\textbf{Student.} You claim that a post-selected system can move a pointer by more than any eigenvalue allows, and that the imaginary part of a complex number appears as a momentum. Before I accept either, what exactly do you assume?

\textbf{Lecturer.} Five premises.
\begin{enumerate}
\item The system has a finite-dimensional state space. Its observable $A=A^\dagger$ is dimensionless, with $A=\sum_k a_k\Pi_k$, where the $a_k$ are distinct real eigenvalues and the $\Pi_k$ are orthogonal projectors that sum to the identity.
\item The system is prepared in $|\psi\rangle$ and later found in $|\phi\rangle$. Both are normalised, and $\langle\phi|\psi\rangle\neq0$.
\item The pointer has coordinate $q$ and momentum $p=-i\hbar\,d/dq$. It is independent of the system at first, in the real Gaussian state
\begin{equation}
\chi(q)=(2\pi\sigma^2)^{-1/4}e^{-q^2/4\sigma^2}.
\label{eq:chi}
\end{equation}
\item In the frame that removes the free motion of system and pointer, the Hamiltonian is $H=vAp$ for a time $\tau$ and zero otherwise. I write $g=v\tau$, which is a length.
\item The post-selecting measurement acts on the system alone. In the runs that yield $|\phi\rangle$, either $q$ or $p$ of the pointer is then measured.
\end{enumerate}
From \eqref{eq:chi}, $q$ and $p$ have zero mean and $\mathrm{Var}(q)=\sigma^2$. Since $\chi'=-q\chi/2\sigma^2$,
\begin{equation}
\mathrm{Var}(p)=\hbar^2\int(\chi')^2dq=\frac{\hbar^2}{4\sigma^4}\int q^2\chi^2dq=\frac{\hbar^2}{4\sigma^2}.
\label{eq:varp}
\end{equation}

\textbf{Student.} Now you will expand $e^{-igAp/\hbar}$ to first order. But $p$ is unbounded, so ``small $g$'' means nothing for that operator.

\textbf{Lecturer.} Then we leave the exponential intact. On the eigenspace $k$ the evolution is $e^{-iga_kp/\hbar}=e^{-ga_k\,d/dq}$, which translates a wave function by $ga_k$. Hence
\begin{equation}
U\,|\psi\rangle\chi(q)=\sum_k\Pi_k|\psi\rangle\,\chi(q-ga_k).
\end{equation}
Projecting on $\langle\phi|$ leaves the unnormalised pointer state $\langle\phi|\psi\rangle f(q)$ with
\begin{equation}
f(q)=\sum_kc_k\,\chi(q-ga_k),\qquad c_k=\frac{\langle\phi|\Pi_k|\psi\rangle}{\langle\phi|\psi\rangle}.
\label{eq:f}
\end{equation}
Because $\sum_k\Pi_k=1$ and $A^n=\sum_ka_k^n\Pi_k$,
\begin{equation}
\sum_kc_k=1,\qquad \sum_kc_ka_k^n=(A^n)_w\equiv\frac{\langle\phi|A^n|\psi\rangle}{\langle\phi|\psi\rangle}.
\label{eq:moments}
\end{equation}
The case $n=1$ is the weak value $A_w$.

\textbf{Student.} If the $c_k$ sum to one, they look like probabilities. Then $A_w$ is a mean, and it has to lie between the smallest and the largest eigenvalue.

\textbf{Lecturer.} That would follow if every $c_k$ were real and nonnegative. Equation \eqref{eq:f} defines them as ratios of amplitudes, so they may be negative or complex, and the bound is lost. What we measure are means in the state $f$, and those contain products of displaced Gaussians. Put $x_k=ga_k$ and $\bar x=(x_j+x_k)/2$. Completing the square,
\begin{equation}
(q-x_j)^2+(q-x_k)^2=2(q-\bar x)^2+\tfrac12(x_j-x_k)^2,
\end{equation}
so the product $\chi(q-x_j)\chi(q-x_k)$ is a normalised Gaussian density of variance $\sigma^2$ centred at $\bar x$, times the constant
\begin{equation}
G_{jk}=e^{-g^2(a_j-a_k)^2/8\sigma^2}.
\end{equation}
Its integral and first moment are therefore
\begin{align}
\int\chi(q-x_j)\chi(q-x_k)\,dq&=G_{jk},\\
\int q\,\chi(q-x_j)\chi(q-x_k)\,dq&=\frac{g(a_j+a_k)}{2}\,G_{jk}.
\end{align}
For the momentum, $\chi'(q-x_k)=-(q-x_k)\chi(q-x_k)/2\sigma^2$ gives
\begin{equation}
\int\chi(q-x_j)(-i\hbar)\chi'(q-x_k)\,dq=\frac{i\hbar}{2\sigma^2}(\bar x-x_k)G_{jk}=\frac{i\hbar g(a_j-a_k)}{4\sigma^2}G_{jk}.
\end{equation}

\textbf{Student.} And $f$ is not normalised, so you have to divide.

\textbf{Lecturer.} Yes. With $\mathcal N=\int|f|^2dq$, the conditional means are
\begin{align}
\mathcal N&=\sum_{jk}c_j^*c_k\,G_{jk},\label{eq:N}\\
\delta q&=\frac{g}{2\mathcal N}\sum_{jk}c_j^*c_k(a_j+a_k)\,G_{jk},\label{eq:q}\\
\delta p&=\frac{i\hbar g}{4\sigma^2\mathcal N}\sum_{jk}c_j^*c_k(a_j-a_k)\,G_{jk}.\label{eq:p}
\end{align}
Both initial means vanish, so these are the shifts. So far nothing has been approximated.

\textbf{Student.} Where does the weak limit enter?

\textbf{Lecturer.} Here, in finite sums of ordinary functions. Hold the two system states and $\sigma$ fixed and let $g\to0$. Each $G_{jk}$ is $1+O(g^2)$, so \eqref{eq:moments} gives $\mathcal N=|\sum_kc_k|^2+O(g^2)=1+O(g^2)$. The other two sums become
\begin{align}
\sum_{jk}c_j^*c_k(a_j+a_k)&=A_w^*+A_w=2\,\mathrm{Re}\,A_w,\\
\sum_{jk}c_j^*c_k(a_j-a_k)&=A_w^*-A_w=-2i\,\mathrm{Im}\,A_w.
\end{align}
Inserting them and using \eqref{eq:varp},
\begin{equation}
\boxed{\;\delta q=g\,\mathrm{Re}\,A_w+O(g^3),\qquad
\delta p=\frac{\hbar g}{2\sigma^2}\,\mathrm{Im}\,A_w+O(g^3)=\frac{2g\,\mathrm{Var}(p)}{\hbar}\,\mathrm{Im}\,A_w+O(g^3).\;}
\label{eq:result}
\end{equation}
The errors are cubic because each shift is $g$ times an even function of $g$.

\textbf{Student.} The second formula cannot be right. Your Hamiltonian commutes with $p$, so the coupling conserves momentum. Nothing can kick the pointer.

\textbf{Lecturer.} Nothing does. Before post-selection the distribution of $p$ is the initial one. But the chance of passing post-selection depends on $p$. At a fixed value of $p$ it is
\begin{equation}
\left|\langle\phi|e^{-igAp/\hbar}|\psi\rangle\right|^2
=|\langle\phi|\psi\rangle|^2\left[1+\frac{2gp}{\hbar}\,\mathrm{Im}\,A_w+O(g^2)\right],
\end{equation}
since $2\,\mathrm{Re}(-iA_w)=2\,\mathrm{Im}\,A_w$. Weighting the initial distribution with this factor gives the mean $2g\,\mathrm{Var}(p)\,\mathrm{Im}\,A_w/\hbar$, in agreement with \eqref{eq:result}. The momentum shift is a selection effect.

\textbf{Student.} Then it should disappear when I keep all outcomes.

\textbf{Lecturer.} It does. Take an orthonormal basis $|\phi_n\rangle$ in which every overlap with $|\psi\rangle$ is nonzero, and let $A_w^{(n)}$ be the weak value for outcome $n$. To lowest order outcome $n$ has probability $|\langle\phi_n|\psi\rangle|^2$, and
\begin{equation}
\sum_n|\langle\phi_n|\psi\rangle|^2A_w^{(n)}=\sum_n\langle\psi|\phi_n\rangle\langle\phi_n|A|\psi\rangle=\langle\psi|A|\psi\rangle.
\end{equation}
The right side is real, so the imaginary parts average to zero. The real parts average to the ordinary expectation value.

\textbf{Student.} ``Let $g\to0$'' does not help me with a given $g$. Is $g|A_w|\ll\sigma$ enough?

\textbf{Lecturer.} Keep the next term, $G_{jk}=1-g^2(a_j-a_k)^2/8\sigma^2+O(g^4)$, and multiply out the powers of $a_j$ and $a_k$. The norm becomes
\begin{equation}
\mathcal N=1+\frac{g^2}{4\sigma^2}\left[|A_w|^2-\mathrm{Re}\,(A^2)_w\right]+O(g^4),
\label{eq:N2}
\end{equation}
and the numerators become
\begin{align}
\mathcal N\,\delta q&=g\left\{\mathrm{Re}\,A_w-\frac{g^2}{8\sigma^2}\mathrm{Re}\left[(A^3)_w-(A^2)_w^*A_w\right]\right\}+O(g^5),\label{eq:q2}\\
\mathcal N\,\delta p&=\frac{\hbar g}{2\sigma^2}\left\{\mathrm{Im}\,A_w-\frac{g^2}{8\sigma^2}\mathrm{Im}\left[(A^3)_w-3A_w^*(A^2)_w\right]\right\}+O(g^5).\label{eq:p2}
\end{align}
So $g|A_w|\ll\sigma$ controls one term in \eqref{eq:N2}, while the terms with $(A^2)_w$ and $(A^3)_w$ need their own check. In \eqref{eq:q2} and \eqref{eq:p2} the corrections have to be small against $|\mathrm{Re}\,A_w|$ and $|\mathrm{Im}\,A_w|$ respectively.

\textbf{Student.} For a qubit with $A^2=1$ the higher moments are not independent. Can you do better than a series?

\textbf{Lecturer.} Yes. The eigenvalues are $\pm1$, and \eqref{eq:moments} fixes $c_\pm=(1\pm A_w)/2$. The one overlap that differs from 1 is $\Gamma=e^{-g^2/2\sigma^2}$. We need
\begin{equation}
|c_+|^2+|c_-|^2=\frac{1+|A_w|^2}{2},\quad |c_+|^2-|c_-|^2=\mathrm{Re}\,A_w,\quad c_+^*c_-=\frac{1-|A_w|^2-2i\,\mathrm{Im}\,A_w}{4}.
\end{equation}
Equations \eqref{eq:N}--\eqref{eq:p} then give, for any $g$,
\begin{equation}
\mathcal N=1+\frac{|A_w|^2-1}{2}(1-\Gamma),\qquad
\delta q=\frac{g\,\mathrm{Re}\,A_w}{\mathcal N},\qquad
\delta p=\frac{\hbar g}{2\sigma^2}\,\frac{\Gamma\,\mathrm{Im}\,A_w}{\mathcal N}.
\label{eq:qubit}
\end{equation}
Since $1-\Gamma\le g^2/2\sigma^2$, the linear formulas hold for the qubit when $g\ll\sigma$ and $g|A_w|\ll\sigma$.

\textbf{Student.} Then show me numbers for a Ca$^+$ ion, with the internal qubit as the system and the axial motion as the pointer. But the ion oscillates. Which $q$ do I read?

\textbf{Lecturer.} The frame in premise 4 removes the oscillation. At axial angular frequency $\omega$ the laboratory coordinate is $q\cos\omega t+(p/m\omega)\sin\omega t$, which equals $q$ after whole periods, and the same holds for the momentum. We read out at such times. The pointer starts in the axial ground state, a real Gaussian with $\sigma^2=\hbar/2m\omega$.

We set the ion mass to $m=$ 40 amu and the axial frequency to $\omega/2\pi=$ 1000 kHz, which gives $\sigma=$ 11.2 nm. The coupling speed is an assumed model parameter, $v=$ 20 nm/ms. It acts for $\tau=$ 0.02 ms, which is 20 whole periods, so $g=$ 0.400 nm.

Let $A=|0\rangle\langle0|-|1\rangle\langle1|$, and choose, in the rotating frame,
\begin{equation}
|\psi\rangle=\frac{|0\rangle+|1\rangle}{\sqrt2},\qquad
|\phi\rangle=\cos\theta\,|0\rangle+e^{i\varphi}\sin\theta\,|1\rangle.
\end{equation}
Then
\begin{equation}
A_w=\frac{\cos\theta-e^{-i\varphi}\sin\theta}{\cos\theta+e^{-i\varphi}\sin\theta}
=\frac{\cos2\theta+i\sin2\theta\sin\varphi}{1+\sin2\theta\cos\varphi},\qquad
|\langle\phi|\psi\rangle|^2=\frac{1+\sin2\theta\cos\varphi}{2}.
\end{equation}
For $\theta=$ 0.6 rad and $\varphi=$ 2.8 rad this gives $\mathrm{Re}\,A_w=$ 2.97 and $\mathrm{Im}\,A_w=$ 2.56. The overlap probability is 0.0609.

\textbf{Student.} First the smallness conditions, then the shifts.

\textbf{Lecturer.} We have $g/\sigma=$ 0.0356 and $g|A_w|/\sigma=$ 0.140. Equation \eqref{eq:result} gives
\begin{itemize}
\item a position shift $\delta q=$ 1.19 nm, larger than the displacement $g$ that the eigenvalue $+1$ would produce;
\item a momentum shift $\delta p=$ 4.28 × 10⁻²⁸ kg\,m/s, which is 0.0912 of the initial momentum standard deviation.
\end{itemize}

\textbf{Student.} And without the linear approximation?

\textbf{Lecturer.} Equation \eqref{eq:qubit} gives $\delta q=$ 1.18 nm and $\delta p=$ 4.26 × 10⁻²⁸ kg\,m/s. The linear formulas exceed these values by 0.46 percent in position and 0.52 percent in momentum. These shifts belong to the model ion with the assumed coupling speed.

Up to what coupling does the post-selected pointer move farther than the eigenvalue $+1$ would displace it? The plot shows $\delta q/\sigma$ against $g/\sigma$ from \eqref{eq:qubit} and from the linear formula, with $\theta$ and $\varphi$ held at the values above, next to the displacement $g$ for the eigenvalue $+1$. The exact shift bends away from the linear one and drops below $g$ at $g/\sigma=$ 0.80, far above the coupling of the model ion, whereas the linear formula stays above $g$ throughout.

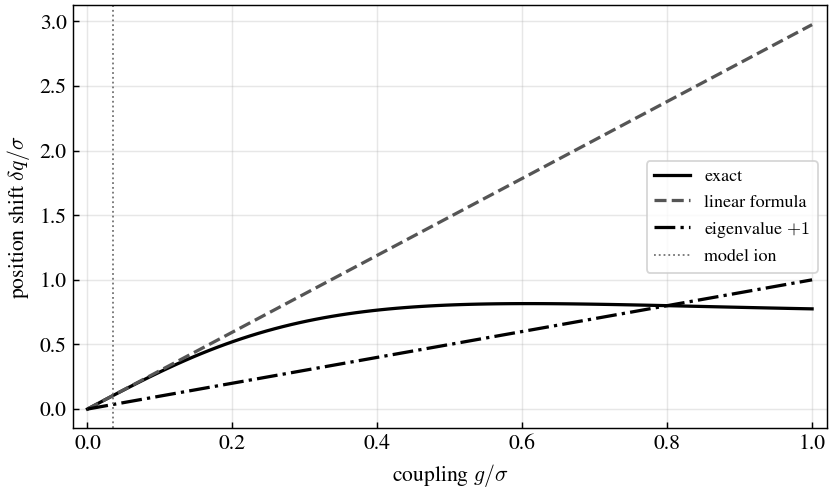

